## Lateral SiGe recess with etchant loss on the cavity walls

A SiGe layer of thickness $h$ lies between two silicon sheets and is etched from its exposed edge. The etched-out region is a slit of height $h$, with its mouth at $x=0$ and the SiGe front at $x=X(t)$. The following premises hold throughout.

- The slit is uniform in the third direction, and all balances are written per unit length in that direction.
- $n(x,t)$ is the number density of etchant atoms averaged over the height. The atoms move along the slit by diffusion with a constant diffusivity $D$.
- Each silicon wall removes atoms at the rate $wn$ per unit area. The constant $w$, a velocity, is the wall-loss velocity. The atoms recombine there into molecules that do not etch, so $h$ stays fixed.
- The front consumes atoms at the rate $kn(X)$ per unit area, with a constant reaction velocity $k$.
- Removing one Si or Ge atom takes $\nu$ etchant atoms, and the layer contains $N$ such atoms per unit volume. Reaction products leave without hindering the etchant.
- The plasma holds the density at the mouth at $n_0$.
- The density profile is quasi-steady: at each moment it is the steady profile for the current $X$. Problem 5 checks this premise.

### Problem 1. The decay length

Find the equation for the steady density in the slit and the length that it contains.

**Solution.** Consider the part of the slit between $x$ and $x+dx$. The diffusive flux density is $-D\,dn/dx$ and passes through a height $h$. The net diffusive inflow is therefore $Dh\,(d^2n/dx^2)\,dx$. The top and bottom walls together remove $2wn\,dx$. In the steady state the two are equal:

$$Dh\,\frac{d^2n}{dx^2}=2wn .$$

Dividing by $Dh$ gives

$$\frac{d^2n}{dx^2}=\frac{n}{L^2},\qquad L=\sqrt{\frac{Dh}{2w}} .$$

The factor 2 counts the two walls. At fixed $D$ and $w$, a slit four times as high has twice the decay length.

### Problem 2. The density at the front

Solve for $n(x)$ at a given recess $X$, and find the density that reaches the front.

**Solution.** The boundary conditions are

$$n(0)=n_0,\qquad -D\,\frac{dn}{dx}\bigg|_{x=X}=k\,n(X).$$

It is convenient to measure distance back from the front. The general solution is

$$n(x)=A\cosh\frac{X-x}{L}+B\sinh\frac{X-x}{L}.$$

At the front, $n(X)=A$ and $-D\,n'(X)=DB/L$. The second boundary condition gives $B=bA$, with the dimensionless number

$$b=\frac{kL}{D}.$$

The condition at the mouth then fixes $A$, and

$$n(x)=n_0\,\frac{\cosh\frac{X-x}{L}+b\sinh\frac{X-x}{L}}{\cosh\frac{X}{L}+b\sinh\frac{X}{L}} .$$

With $u=X/L$, the density at the front is

$$n(X)=\frac{n_0}{C(u)},\qquad C(u)=\cosh u+b\sinh u .$$

The two terms of $C$ have distinct origins. For $b\to0$ the front draws no flux, and $n(X)=n_0/\cosh u$ expresses wall loss alone. The term $b\sinh u$ adds the density drop that drives the flux consumed at the front.

### Problem 3. The recess law

Find the relation between recess and time, starting from $X=0$ at $t=0$. Then take the limit of walls without loss.

**Solution.** In a time $dt$ the front advances by $dX$ and uses $\nu N\,dX$ etchant atoms per unit area. Equating this to $kn(X)\,dt$ gives

$$\frac{dX}{dt}=\frac{k\,n(X)}{\nu N}=\frac{R_0}{C(X/L)},\qquad R_0=\frac{kn_0}{\nu N}.$$

Here $R_0$ is the etch rate at zero recess. Separating the variables,

$$R_0t=\int_0^X\left(\cosh\frac{X'}{L}+b\sinh\frac{X'}{L}\right)dX' .$$

The integral is elementary, and division by $L$ yields the recess law

$$\boxed{\;\sinh\frac{X}{L}+b\left(\cosh\frac{X}{L}-1\right)=\frac{R_0t}{L}\;}$$

For $w\to0$ the length $L$ grows without bound, while $bL=kL^2/D$ grows as $L^2$. With $L\sinh(X/L)\to X$ and $L^2[\cosh(X/L)-1]\to X^2/2$, the law becomes

$$X+\frac{kX^2}{2D}=R_0t .$$

This is a linear-parabolic law: without wall loss, the deep recess grows as $\sqrt t$.

Wall loss lengthens the time to every depth $X>0$. This follows from $\sinh u>u$ and $\cosh u-1>u^2/2$ for $u>0$, which make each term of the recess law larger than its loss-free counterpart.

### Problem 4. Recess as a function of time

Solve the recess law for $X(t)$. Show that the deep recess grows logarithmically, and find how much depth is gained when the time is doubled.

**Solution.** Let $\tau=R_0t/L$ and $y=e^{X/L}$. Writing the hyperbolic functions as exponentials turns the law into

$$\frac{1+b}{2}\,y-\frac{1-b}{2y}=\tau+b .$$

Multiplication by $2y$ gives the quadratic equation

$$(1+b)y^2-2(\tau+b)y-(1-b)=0 .$$

A quarter of its discriminant is $(\tau+b)^2+1-b^2=1+2b\tau+\tau^2$. The root that equals 1 at $\tau=0$ gives

$$X(t)=L\ln\frac{\tau+b+\sqrt{1+2b\tau+\tau^2}}{1+b}.$$

For $b=1$ the square root is $1+\tau$, and the result reduces to $X=L\ln(1+\tau)$.

For $\tau\to\infty$ at fixed $b$, the square root differs from $\tau+b$ by an amount that tends to zero. Hence

$$X(t)\to L\ln\frac{2(\tau+b)}{1+b},$$

in the sense that the difference of the two sides vanishes. Since $\ln(\tau+b)-\ln\tau$ also vanishes, the deep recess grows as $L\ln t$ plus a constant.

The rate follows by differentiation:

$$\frac{dX}{dt}=\frac{R_0}{\sqrt{1+2b\tau+\tau^2}} .$$

Multiplying by $t$ gives the slope on a logarithmic time axis,

$$\frac{dX}{d\ln t}=L\,\frac{\tau}{\sqrt{1+2b\tau+\tau^2}}<L .$$

The slope rises with $\tau$, because the derivative of the fraction is $(1+b\tau)/(1+2b\tau+\tau^2)^{3/2}>0$, and it tends to $L$. Two consequences follow.

1. Doubling the time adds less than $L\ln2$ to the recess, and the added depth approaches $L\ln2$ at late times.
2. The quotient $(X_2-X_1)/\ln(t_2/t_1)$ formed from two points of the recess curve is a lower bound for $L$.

### Problem 5. The atom budget and the quasi-steady premise

Find the fraction $\varphi$ of the entering atoms that is consumed at the front. Then compare the rate at which atoms accumulate in the growing slit with the rate of consumption at the front.

**Solution.** Define

$$S(u)=\sinh u+b(\cosh u-1).$$

The recess law is then $S=\tau$. The flux density at the mouth follows from the profile of Problem 2:

$$J_0=-D\,n'(0)=\frac{Dn_0}{L}\,\frac{\sinh u+b\cosh u}{C(u)}=\frac{Dn_0}{L}\,\frac{S+b}{C(u)} .$$

The front consumes $kn_0/C(u)$. The ratio is

$$\varphi=\frac{b}{b+S}=\frac{1}{1+\tau/b}.$$

Inserting $b=kL/D$ and $L^2=Dh/(2w)$ gives $\tau/b=R_0tD/(kL^2)=2wR_0t/(kh)$, so that

$$\varphi=\frac{1}{1+\dfrac{2wR_0t}{kh}} .$$

The diffusivity has cancelled. At a given time, the share of atoms used for etching is set by $w/k$ and by the ratio of $R_0t$ to the slit height.

For the accumulation, integrate the profile over the slit:

$$M=\int_0^X n\,dx=n_0L\,\frac{S(u)}{C(u)} .$$

Two relations simplify its derivative. First, $S'=C$ and $C'=S+b$. Second, $C^2-(S+b)^2=1-b^2$, which is the same as $C^2=1+2bS+S^2$. Therefore

$$\frac{dM}{dX}=n_0\left[1-\frac{S(S+b)}{C^2}\right]=n_0\,\frac{1+bS}{1+2bS+S^2}.$$

The last fraction lies between 0 and 1 for $S\ge0$. The accumulation rate $dM/dt$ is thus positive and at most $n_0\,dX/dt$. The front consumes $\nu N\,dX/dt$, so

$$0<\frac{\text{accumulation}}{\text{consumption at the front}}\le\frac{n_0}{\nu N}.$$

The quasi-steady solution is consistent with the full atom balance when $n_0\ll\nu N$, that is, when the gas is dilute compared with the solid.

### Problem 6. Fluorine atoms between silicon nanosheets

A SiGe layer between silicon nanosheets leaves a slit of height $h=$ 10 nm. The gas and the surfaces are at 300 K, and the density of fluorine atoms at the mouth is 10¹³ cm$^{-3}$. The following model parameters are assumed:

- diffusivity $D=$ 0.05 cm²/s;
- loss probability per wall impact $s=$ 0.05 on silicon;
- reaction probability per impact $\epsilon=$ 0.3 on the SiGe front;
- atomic density $N=$ 5 × 10²² cm$^{-3}$ of the SiGe layer;
- $\nu=$ 4 fluorine atoms per removed atom, corresponding to the products SiF$_4$ and GeF$_4$.

Take the impact rate on each surface as that of a Maxwellian gas, $n\bar v/4$ per unit area. Find the times to reach recesses of 20, 50, 100 and 200 nm. Then find the effect of doubling the longest time, and the effect of a fluorine density that is larger by the factor 1.1.

**Solution.** *Parameters.* The mean speed of fluorine atoms of mass $m=$ 18.998 amu is

$$\bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

which is 578 m/s. The two surface velocities are

$$w=\frac{s\bar v}{4},\qquad k=\frac{\epsilon\bar v}{4},$$

with the values $w=$ 7.23 m/s and $k=$ 43.4 m/s. The formulas of Problems 1 to 3 then give

- $L=$ 58.8 nm, which is 5.88 times the slit height;
- $b=$ 0.510;
- $R_0=$ 2.17 nm/s.

The bound of Problem 5 on the relative accumulation is $n_0/(\nu N)=$ 5.00 × 10⁻¹¹, so the quasi-steady premise is consistent here.

*Times.* The recess law gives $t$ directly for each depth. The table also lists the time $t_{\rm free}$ for the same parameters with $w=0$, the etch rate at the listed depth, and the fraction $\varphi$ of entering atoms that etch.

| $X$ (nm) | $t$ (s) | $t_{\rm free}$ (s) | $dX/dt$ (nm/s) | $\varphi$ |
|---|---|---|---|---|
| 20 | 10.2 | 10.0 | 1.76 | 0.575 |
| 50 | 31.2 | 28.1 | 1.16 | 0.307 |
| 100 | 97.1 | 66.1 | 0.519 | 0.125 |
| 200 | 600 | 172 | 0.0957 | 0.0225 |

Going from 100 nm to 200 nm doubles the depth and multiplies the time by 6.18. Without wall loss the factor would be 2.60.

*Approach to the logarithm.* The late-time formula $L\ln[2(\tau+b)/(1+b)]$ falls short of the true recess by 10.6 nm at 20 nm and by 0.0212 nm at 200 nm. The sign follows from $b<1$: the square root in $X(t)$ then exceeds $\tau+b$.

Time $t$ runs along the logarithmic axis of the plot, which shows the recess with wall loss, at $w=$ 7.23 m/s, and without it, at $w=0$; the slit height $h=$ 10 nm, $D=$ 0.05 cm²/s, $k=$ 43.4 m/s and $R_0=$ 2.17 nm/s are held fixed. The two curves nearly coincide at first. Later the recess with wall loss approaches a straight line, the logarithmic law, while the loss-free recess keeps bending upward.

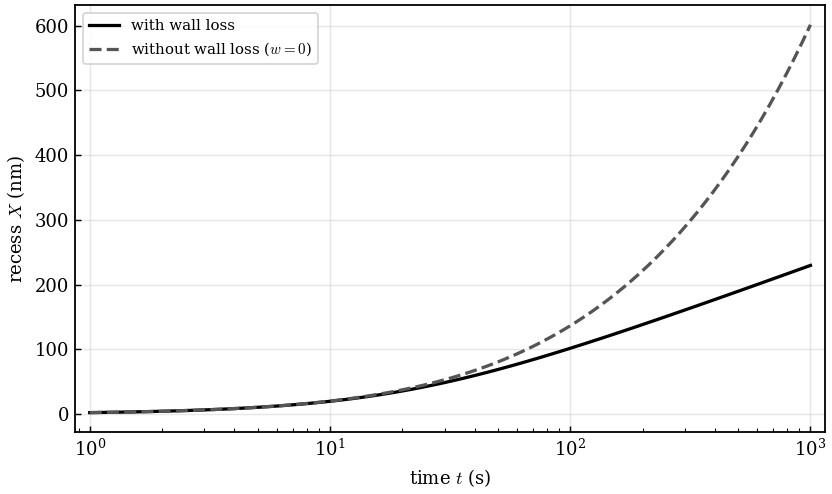

*Doubling the time.* Etching for $2t$ instead of $t$, with $t$ the time to reach 200 nm, brings the recess to 240 nm. The gain is 40.1 nm, below the bound $L\ln2=$ 40.8 nm.

*Changing the fluorine density.* With $k$, $w$ and $D$ fixed, $n_0$ enters the recess law through the product $R_0t$. A density larger by the factor 1.1 therefore acts like a time longer by the same factor. At the time that gives 20 nm at the original density, the recess increases by 8.86 percent. At the time that gives 200 nm, it increases by 2.74 percent, or 5.48 nm. The relative depth of the deep recess is thus less sensitive to the fluorine supply than that of the shallow recess.